Morehead–Crowder model: dynamic annealing and the critical temperature for amorphisation

Each implanted ion leaves a thin disordered core along its path. Mobile defects leave the core while it is still fresh, and its outer shell returns to crystal. A warm target therefore needs a larger dose to become amorphous, and above a critical temperature T_c no dose is enough. This page derives the critical dose Q_c(T), the temperature T_c and the dependence of T_c on the ion.

Symbols and conventions

T is the absolute target temperature and k is Boltzmann's constant. Q is the dose, in ions per unit area of surface. S is the energy an ion gives to target nuclei per unit path length, counted positive. Index 1 marks the ion and index 2 the target atom, with atomic numbers Z₁, Z₂ and masses M₁, M₂. The elementary charge is e, the vacuum permittivity is ε₀, the Bohr radius is a₀, and ln is the natural logarithm.

Premises

P1. Ions strike the surface at independent, uniformly distributed random points. Their paths are straight and normal to the surface.

P2. The ion meets target atoms of number density n at random positions, so there is no channelling. Each collision is elastic, with the target atom initially at rest. The cross section for transferring an energy between W and W + dW from an ion of energy E follows the power law

  dσ = C E^(−1/2) W^(−3/2) dW,
  C = π λ a Z₁Z₂ [e²/(4πε₀)] (M₁/M₂)^(1/2).

Here λ is a dimensionless constant, the same for all ions considered, and a is the screening length

  a = (9π²/128)^(1/3) a₀ / (Z₁^(2/3) + Z₂^(2/3))^(1/2).

P3. The energy S is deposited locally. Before any defect migrates, it produces an amorphous core with a fixed energy u per unit core volume. The core is represented by a cylinder of effective radius R₀, so πR₀² is the amorphous volume per unit path length.

P4. For a time τ after the impact, defects diffuse out of the core with the diffusion coefficient

  D(T) = D₀ exp(−E_a/kT), with E_a > 0.

During this time an outer shell of the core recrystallises. Its thickness L is taken equal to the root-mean-square displacement of a defect in the plane perpendicular to the path. If L reaches R₀, the whole core disappears.

P5. What is left of a core after τ is permanent, and different cores do not influence each other. The layer counts as amorphous when the fraction of its area outside all surviving cores has fallen to a fixed small value f. The parameters λ, u, f, D₀, τ and E_a do not depend on T or on the ion.

Step 1. Nuclear stopping

Conservation of energy and momentum in a head-on elastic collision gives the largest transfer,

  W_m = 4M₁M₂E/(M₁ + M₂)².

The energy lost per unit path is n times the integral of W dσ from 0 to W_m:

  S = n C E^(−1/2) ∫ W^(−1/2) dW = 2 n C (W_m/E)^(1/2).

The ion energy cancels, because W_m is proportional to E. Inserting C and W_m, the mass factors combine as

  (M₁/M₂)^(1/2) · 2(M₁M₂)^(1/2)/(M₁ + M₂) = 2M₁/(M₁ + M₂),

and therefore

  S = 4π n λ a Z₁Z₂ [e²/(4πε₀)] M₁/(M₁ + M₂).   (1)

Step 2. Initial core radius

By P3, the energy deposited in a unit length of path is u times the core volume in that length, so S = πR₀²u and

  R₀ = [S/(πu)]^(1/2).   (2)

The initial radius is proportional to the square root of the nuclear stopping.

Step 3. Thickness of the healed shell

Let p(r, t) be the probability density of a defect in the plane perpendicular to the path, where r is the distance from its starting point. It obeys ∂p/∂t = D∇²p. Multiply by r² and integrate over the plane. Two integrations by parts move the Laplacian onto r², and the boundary terms vanish because p decays as a Gaussian. In two dimensions ∇²r² = 4, so

  d⟨r²⟩/dt = D ∫ p ∇²r² dA = 4D.

The displacement starts at zero, hence ⟨r²⟩ = 4Dτ after the time τ. The shell thickness is the square root of this:

  L(T) = 2[D(T)τ]^(1/2) = L₀ exp(−E_a/2kT), with L₀ = 2(D₀τ)^(1/2).   (3)

The factor 2 in the exponent's denominator comes from the square root of D. The surviving radius is

  R(T) = R₀ − L(T) if L(T) < R₀, and R(T) = 0 otherwise.   (4)

Step 4. From core radius to critical dose

Take a surface of area A that receives QA ions, and a point farther than R from its edge. One ion leaves this point uncovered with probability 1 − πR²/A. The ions are independent, so all of them leave it uncovered with probability (1 − πR²/A)^(QA). For a large surface at fixed dose this tends to

  uncovered fraction = exp(−πR²Q).   (5)

Setting it equal to f gives the critical dose for R > 0:

  Q_c = ln(1/f)/(πR²).   (6)

The product Q_c R² is thus the same at every temperature at which a core survives. As T → 0 the healed shell vanishes, R → R₀, and the critical dose tends to

  Q₀ = ln(1/f)/(πR₀²) = u ln(1/f)/S.   (7)

The second form follows from (2). Dividing (6) by (7) gives Q_c/Q₀ = (R₀/R)². With (3) and (4) this becomes

  Q_c(T) = Q₀ / [1 − (L₀/R₀) exp(−E_a/2kT)]²,  L₀ = 2(D₀τ)^(1/2).   (8)

This is the Morehead–Crowder formula. It holds while the bracket is positive. On that range the exponential grows with T, the bracket shrinks, and Q_c rises.

Step 5. Critical temperature

The core just disappears when L(T_c) = R₀, that is, when

  exp(E_a/2kT_c) = L₀/R₀.

Taking the logarithm,

  T_c = E_a / [2k ln(L₀/R₀)], provided L₀ > R₀.   (9)

The condition matters. If L₀ ≤ R₀, then L(T) < R₀ at every finite temperature, part of the core survives, and the model has no critical temperature. If L₀ > R₀, then R = 0 for all T ≥ T_c. The uncovered fraction (5) is then 1 whatever the dose, and the layer never becomes amorphous.

Step 6. Form near the divergence

Equation (9) allows L₀/R₀ to be replaced by exp(E_a/2kT_c). Equation (8) then reads

  Q_c/Q₀ = {1 − exp[−(E_a/2k)(1/T − 1/T_c)]}^(−2).   (10)

Just below T_c the exponent is small, and 1 − exp(−x) = x to first order. Also 1/T − 1/T_c = (T_c − T)/(T T_c), whose leading term is (T_c − T)/T_c². Hence, as T approaches T_c from below,

  Q_c/Q₀ → [2kT_c² / (E_a(T_c − T))]².   (11)

The critical dose diverges as the inverse square of the distance to T_c.

Equation (10) can also be solved for the temperature. For a chosen dose Q > Q₀, the highest temperature T_a at which that dose amorphises the layer satisfies exp[−(E_a/2k)(1/T_a − 1/T_c)] = 1 − (Q₀/Q)^(1/2), so

  1/T_a = 1/T_c − (2k/E_a) ln[1 − (Q₀/Q)^(1/2)].   (12)

The logarithm is negative, which places T_a below T_c.

Step 7. Dependence on the ion

Write (9) as 1/T_c = (2k/E_a) ln(L₀/R₀). By (2), ln R₀ contains (1/2) ln S, and L₀ does not depend on the ion. For two ions A and B that both have a critical temperature, subtraction gives

  1/T_c,A − 1/T_c,B = (k/E_a) ln(S_B/S_A).   (13)

The ion with the larger nuclear stopping has the higher critical temperature. For small changes, dT_c/d(ln S) = kT_c²/E_a, which is positive.

It remains to see how S changes with the ion. From (1), at fixed Z₁,

  ∂(ln S)/∂M₁ = M₂/[M₁(M₁ + M₂)] > 0.

At fixed M₁, the factor Z₁ and the screening length together give

  ∂(ln S)/∂Z₁ = [2Z₁^(2/3) + 3Z₂^(2/3)] / [3Z₁(Z₁^(2/3) + Z₂^(2/3))] > 0.

A heavier ion whose atomic number is not smaller therefore has the larger S. Under P2 its critical temperature, where one exists, is higher. The mass acts through the nuclear stopping: a larger S makes a wider initial core, and a wider core needs a thicker healed shell to disappear.

Numerical illustration: boron in a silicon model target near room temperature

The ion is boron with Z₁ = 5 and M₁ = 11.009 amu. The target atom is silicon with Z₂ = 14 and M₂ = 28.086 amu. All other parameters are assumed values of the model:

  atom density n = 5 × 10²² cm⁻³
  cross-section constant λ = 0.3
  core energy density u = 50 eV/nm³, or 1.00 eV per atom
  uncovered fraction f = 0.01
  activation energy E_a = 0.3 eV
  diffusion prefactor D₀ = 0.01 cm²/s
  out-diffusion time τ = 8 ns

Stopping and initial core. Equation (1) gives S = 84.8 eV/nm. Equation (2) then gives R₀ = 0.735 nm, and (7) gives the low-temperature critical dose Q₀ = 2.71 × 10¹⁴ cm⁻².

Critical temperature. Equation (3) gives L₀ = 179 nm, so L₀/R₀ = 243. This exceeds 1, and a critical temperature exists. From (9),

  T_c = 317 K.

Critical dose. Equations (3) and (8) give:

  T = 200 K: L = 0.0297 nm, Q_c/Q₀ = 1.09, Q_c = 2.95 × 10¹⁴ cm⁻²
  T = 250 K: L = 0.169 nm, Q_c/Q₀ = 1.69, Q_c = 4.58 × 10¹⁴ cm⁻²
  T = 300 K: L = 0.540 nm, Q_c/Q₀ = 14.3, Q_c = 3.88 × 10¹⁵ cm⁻²
  T = 310 K: L = 0.652 nm, Q_c/Q₀ = 77.9, Q_c = 2.11 × 10¹⁶ cm⁻²

At 300 K the surviving radius is R = 0.194 nm. This corresponds to nπR² = 5.94 amorphous atoms per nanometre of path, an average along the path in the sense of P3. The critical dose is already more than ten times Q₀, because the healed shell takes up most of the initial radius.

Temperature limit for a chosen dose. For Q = 10¹⁵ cm⁻², equation (12) gives T_a = 279 K. In this model the same dose leaves the layer short of the amorphous criterion at 300 K.

Heavier ion. Replace boron by phosphorus, with Z₁ = 15 and M₁ = 30.974 amu, and keep every assumed parameter. The stopping rises to 406 eV/nm and the initial radius to 1.61 nm. Equation (9) then gives T_c = 369 K, above the boron value, as (13) requires.

Dose Q is varied on a logarithmic scale, and the curves show the temperature limit T_a from (12) for boron and phosphorus in silicon, with E_a = 0.3 eV, D₀ = 0.01 cm²/s, τ = 8 ns and the other assumed parameters fixed at the values listed above. For each ion, the layer becomes amorphous at temperatures up to its curve. Both curves rise with the dose and flatten towards the respective T_c, which is higher for phosphorus.

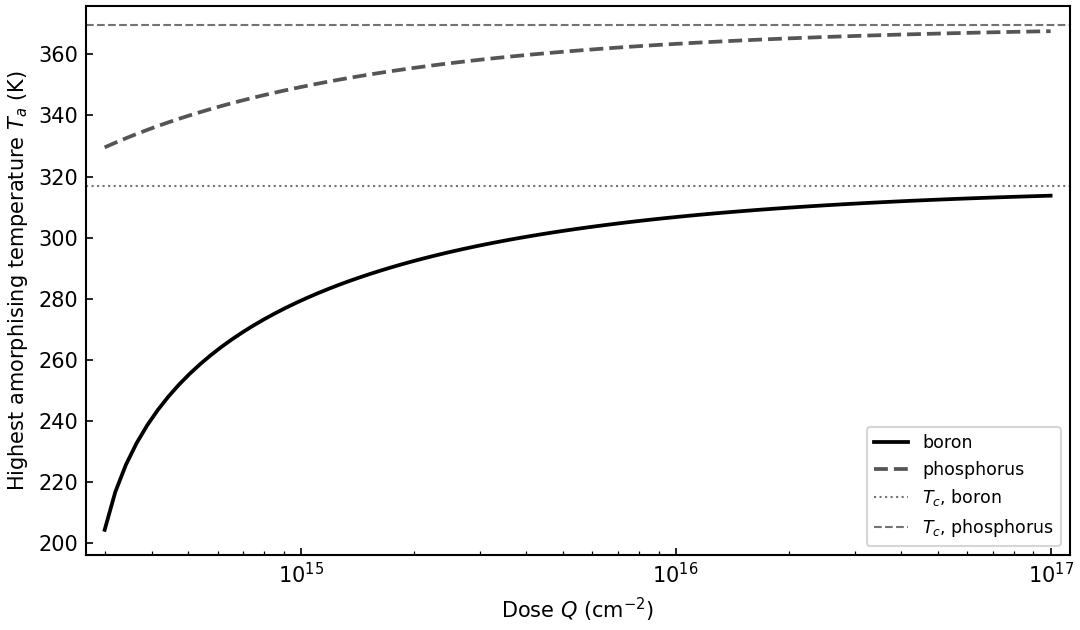

